\section{Negative-ion yield of a hot surface}

Let atoms X leave a hot metal surface, some as neutral atoms and some as ions X$^-$. Their outward particle fluxes, counted far from the surface, are $J_0$ and $J_-$. The negative fraction is
\begin{equation}
\beta=\frac{J_-}{J_-+J_0}.
\end{equation}
Energies are measured from an electron at rest in the field-free vacuum outside the metal. The work function $W$ then fixes the chemical potential of the metal's electrons at $\mu=-W$. The electron affinity $A$ is the energy of a free atom X plus an electron at rest, minus the energy of the free ion X$^-$. A positive $A$ thus means a bound ion. The atom has one internal level of statistical weight $g_0$, and the ion has one of weight $g_-$. Both carry the same mass $M$, so the electron mass is dropped in the motion of the heavy particle. Other charge states are left out. The elementary charge $e$ is positive, $k$ is the Boltzmann constant and $T$ is the surface temperature.

The result to be derived is the Saha--Langmuir law for negative ions,
\begin{equation}
\frac{J_-}{J_0}=\frac{g_-}{g_0}\,e^{(A-W)/kT},
\qquad
\beta=\frac{1}{1+\dfrac{g_0}{g_-}\,e^{(W-A)/kT}} .
\label{eq:sl}
\end{equation}
The second form follows from the first by $\beta=1/(1+J_0/J_-)$.

\subsection{First derivation: equilibrium with an electron vapour}

Close the metal into a cavity of volume $V$ with walls at temperature $T$. The cavity holds a dilute vapour of atoms, negative ions and electrons, labelled $s=0,-,e$. Their densities are low enough for ideal-gas behaviour and for a uniform electrostatic potential in the cavity. The method is to minimise the free energy of vapour and metal together, and then to turn densities into fluxes.

\paragraph{Free energy.} A particle of species $s$ with mass $m_s$, internal energy $E_s$ and weight $g_s$ has the partition function
\begin{equation}
z_s=g_s e^{-E_s/kT}\,\frac{V}{h^3}\int e^{-p^2/2m_skT}\,d^3p
=g_s e^{-E_s/kT}\,\frac{V}{\lambda_s^3},
\qquad
\lambda_s=\frac{h}{\sqrt{2\pi m_skT}} .
\end{equation}
The chosen zero of energy gives $E_0=0$, $E_e=0$ and $E_-=-A$. The electron has spin weight $g_e=2$. With $Z_s=z_s^{N_s}/N_s!$ and Stirling's formula, the total free energy is
\begin{equation}
F=\sum_s N_s\left[E_s+kT\left(\ln\frac{N_s\lambda_s^3}{g_sV}-1\right)\right]+F_{\rm m}(N_{\rm m}),
\end{equation}
where $N_{\rm m}$ is the number of electrons in the metal and $dF_{\rm m}/dN_{\rm m}=\mu=-W$. Differentiation gives the chemical potentials of the vapour species,
\begin{equation}
\mu_s=\frac{\partial F}{\partial N_s}=E_s+kT\ln\frac{n_s\lambda_s^3}{g_s},
\qquad n_s=\frac{N_s}{V}.
\end{equation}

\paragraph{Two equilibrium conditions.} Moving an electron from the metal to the vapour must leave $F$ stationary. This requires $\mu_e=-W$, or
\begin{equation}
n_e=\frac{2}{\lambda_e^3}\,e^{-W/kT}.
\label{eq:ne}
\end{equation}
The reaction X $+$ e$^-$ $\rightleftharpoons$ X$^-$ must also leave $F$ stationary, so that $\mu_-=\mu_0+\mu_e$. Equal masses give $\lambda_-=\lambda_0$, and these two lengths cancel:
\begin{equation}
\frac{n_-}{n_0n_e}=\frac{g_-}{2g_0}\,\lambda_e^3\,e^{A/kT}.
\label{eq:mass}
\end{equation}
Multiplication of \eqref{eq:mass} by \eqref{eq:ne} removes the electron's thermal wavelength and its spin weight:
\begin{equation}
\frac{n_-}{n_0}=\frac{g_-}{g_0}\,e^{(A-W)/kT}.
\label{eq:density}
\end{equation}

\paragraph{From densities to emitted fluxes.} In the vapour each heavy species has a Maxwell distribution. Its one-way flux towards the wall is
\begin{equation}
J_s=\frac{n_s\bar v}{4},\qquad \bar v=\sqrt{\frac{8kT}{\pi M}},
\end{equation}
with the same $\bar v$ for atom and ion. In equilibrium an equal flux of each species comes back from the wall. Suppose that no arriving particle is reflected directly. The whole returning flux is then emission from the wall, and its charge ratio is \eqref{eq:density}.

Now remove the vapour, while a separate supply keeps the surface at the same temperature, work function and coverage of X. If emission depends on the state of the surface alone, the outgoing fluxes do not change. The ratio $J_-/J_0$ into vacuum is therefore $n_-/n_0$, which proves \eqref{eq:sl}.

\subsection{Second derivation: electron transfer and escape}

This derivation follows an atom on its way out. It uses transition rates between the atom and the metal, and then the energy balance of the escaping particle. No electron vapour enters.

\paragraph{The level of the transferred electron.} At distance $z$ from the surface the atom has potential energy $V_0(z)$ and the ion has $V_-(z)$, both zero far away. An electron that turns the atom into the ion at fixed $z$ must supply the energy
\begin{equation}
\varepsilon(z)=-A+V_-(z)-V_0(z).
\label{eq:level}
\end{equation}
The metal's electrons are independent, and their levels are filled with the Fermi probability
\begin{equation}
f(\varepsilon)=\frac{1}{e^{(\varepsilon+W)/kT}+1}.
\end{equation}

\paragraph{Rates.} Let $i$ run over the $g_0$ states of the atom and $j$ over the $g_-$ states of the ion. Let $M_{ij,q}$ be the matrix element that moves an electron between metal state $q$, of energy $\varepsilon_q$, and the atom. Fermi's golden rule gives the coupling rate
\begin{equation}
\gamma_{ij}=\frac{2\pi}{\hbar}\sum_q |M_{ij,q}|^2\,\delta(\varepsilon_q-\varepsilon).
\end{equation}
Capture needs a filled metal state and has the rate $\gamma_{ij}f$. Loss needs an empty one and has the rate $\gamma_{ij}(1-f)$. The same $\gamma_{ij}$ stands in both, because the Hamiltonian is Hermitian. The state probabilities $p_i$ and $p_j$ obey
\begin{align}
\frac{dp_i}{dt}&=\sum_j\gamma_{ij}\left[(1-f)p_j-fp_i\right],\\
\frac{dp_j}{dt}&=\sum_i\gamma_{ij}\left[fp_i-(1-f)p_j\right].
\end{align}
Every bracket vanishes if $p_j/p_i=f/(1-f)$ for all pairs. This stationary solution is unique when the transfers link all states, directly or in steps. Summing over the states of each charge gives
\begin{equation}
\frac{P_-}{P_0}=\frac{g_-}{g_0}\,\frac{f}{1-f}
=\frac{g_-}{g_0}\,e^{-[\varepsilon(z)+W]/kT}.
\label{eq:local}
\end{equation}
The individual couplings have dropped out.

\paragraph{Escape.} Let transfer be fast enough to maintain \eqref{eq:local} up to a plane $z=z_f$, and let it stop beyond that plane. At $z_f$ the outward-moving particles have densities $n_-^+$ and $n_0^+$ in the ratio \eqref{eq:local}. Their normal velocities $v>0$ follow the half-Maxwell distribution
\begin{equation}
w(v)=2\sqrt{\frac{M}{2\pi kT}}\;e^{-Mv^2/2kT}.
\end{equation}
Let $V_s(z)$, with $s=0,-$, rise monotonically from $V_s(z_f)\le0$ to zero. A particle escapes if $Mv^2/2>-V_s(z_f)$, and the others turn back. With $v_s=\sqrt{-2V_s(z_f)/M}$, the escaping flux is
\begin{equation}
J_s=n_s^+\int_{v_s}^{\infty}v\,w(v)\,dv
=n_s^+\sqrt{\frac{2kT}{\pi M}}\;e^{V_s(z_f)/kT}.
\label{eq:escape}
\end{equation}
Insert \eqref{eq:level} and \eqref{eq:local} into the ratio of the two fluxes:
\begin{align}
\frac{J_-}{J_0}
&=\frac{g_-}{g_0}\exp\!\left[\frac{A-V_-(z_f)+V_0(z_f)-W}{kT}\right]
\exp\!\left[\frac{V_-(z_f)-V_0(z_f)}{kT}\right]\nonumber\\
&=\frac{g_-}{g_0}\,e^{(A-W)/kT}.
\end{align}
This is \eqref{eq:sl} again. Attraction to the surface favours the ion at $z_f$, and the same attraction holds back its escape by the inverse factor. The position of the plane therefore cancels.

\subsection{What each route assumes}

Both routes assume a single surface temperature, a uniform work function, one internal level per charge state, equal heavy-particle masses and no net extraction field at the surface. Their remaining premises differ.

\paragraph{The vapour route} assumes
\begin{itemize}
\item ideal, classical gases in the cavity, including the electron gas, with a uniform potential;
\item complete equilibrium among vapour, surface and metal;
\item no direct reflection of arriving atoms or ions;
\item emission that stays the same when the vapour is removed at fixed surface state.
\end{itemize}
It needs no model of the metal's electrons beyond their chemical potential, and no rate of electron transfer. The reflection premise can be relaxed. If a fraction $r_s$ of the arriving flux of species $s$ is reflected without change of charge, the emitted part is $(1-r_s)n_s\bar v/4$. Equation \eqref{eq:sl} then becomes
\begin{equation}
\frac{J_-}{J_0}=\frac{1-r_-}{1-r_0}\,\frac{g_-}{g_0}\,e^{(A-W)/kT},
\end{equation}
and equal reflection fractions below one restore the original law.

\paragraph{The transfer route} assumes
\begin{itemize}
\item independent metal electrons with Fermi occupation;
\item coupling weak enough for golden-rule rates and a sharp level $\varepsilon(z)$;
\item stationary charge-state probabilities up to $z_f$ and no transfer beyond it;
\item half-Maxwell velocities at $z_f$, and potentials that rise monotonically to zero.
\end{itemize}
It needs neither an electron vapour nor equilibrium of the particles outside $z_f$.

\subsection{A model halogen source}

Take a model atom with one hole in a $p$ shell and a ground level of angular momentum $3/2$. Its weight is $g_0=2\cdot\frac32+1=4$. The model ion has a closed shell, so $g_-=1$. The assumed electron affinity is 3 eV, and the surface is at 2000 K, where $kT=$ 0.172 eV. Two model metal surfaces have assumed work functions of 4 eV and 2.5 eV.

In steady state as many atoms leave as arrive. For an arrival flux $\Gamma$, with every emitted ion extracted, the ion current density has magnitude $j=e\beta\Gamma$. The assumed flux is 100 atoms per nm$^2$ and second.

The temperature sensitivity follows from differentiation of \eqref{eq:sl}:
\begin{equation}
\frac{1}{\beta}\frac{d\beta}{dT}=(1-\beta)\,\frac{W-A}{kT^2}.
\label{eq:drift}
\end{equation}
The last column of the table gives the first-order relative change of $\beta$, and hence of $j$ at fixed $\Gamma$, for a temperature rise of 10 K.

\begin{center}
\begin{tabular}{cccc}
$W$ (eV) & $\beta$ (\%) & $j$ (A/m$^2$) & $\delta\beta/\beta$ (\%)\\
\hline
4 & 0.0755 & 0.0121 & 2.90\\
2.5 & 82.0 & 13.1 & −0.261
\end{tabular}
\end{center}

The signs in the last column follow from \eqref{eq:drift}: heating raises the yield for $W>A$ and lowers it for $W<A$. For fixed $W$ and $A$, the mathematical limit $T\to\infty$ of \eqref{eq:sl} is $g_-/(g_-+g_0)=1/5$. The first surface lies below this value and the second above it.

The work function $W$ is varied in the plot of $\beta$ from \eqref{eq:sl} for three surface temperatures, with $A=$ 3 eV, $g_0=4$ and $g_-=1$ held fixed. All three curves cross at $W=A$, where $\beta=1/5$. To the left of the crossing the hotter surface has the lower yield, and to the right it has the higher one.

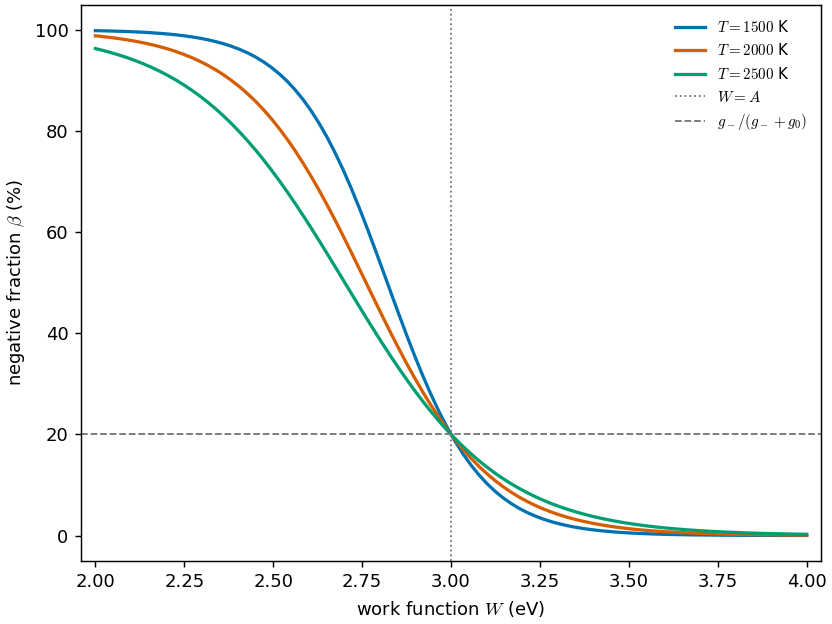

Half of the atoms leave as ions when $W=A-kT\ln(g_0/g_-)$, which is 2.76 eV here. This lies below $A$ because the atom has more internal states than the ion.

For dose control, \eqref{eq:sl} shows that $\beta$ depends on $W$ and $T$ through $(W-A)/T$. A temperature rise $\delta T$ is thus compensated by a work-function change $\delta W=(W-A)\,\delta T/T$. On the first surface the rise of 10 K corresponds to $\delta W=$ 5 meV.

The cancellation in the second derivation can also be put in numbers. For a classical, perfectly conducting plane, the image force on the ion is $e^2/[4\pi\varepsilon_0(2z)^2]$ towards the metal. Integration from $z$ to infinity gives
\begin{equation}
V_-(z)=-\frac{e^2}{16\pi\varepsilon_0z}.
\end{equation}
Set $V_0=0$ and let transfer stop at an assumed distance of 1 nm. The ion then lies 0.360 eV below its energy far away. This raises the local ratio $P_-/P_0$ by a factor of 8.07, while a fraction 0.124 of the outward ion flux escapes. The product of the two factors is one, and the yields in the table stand.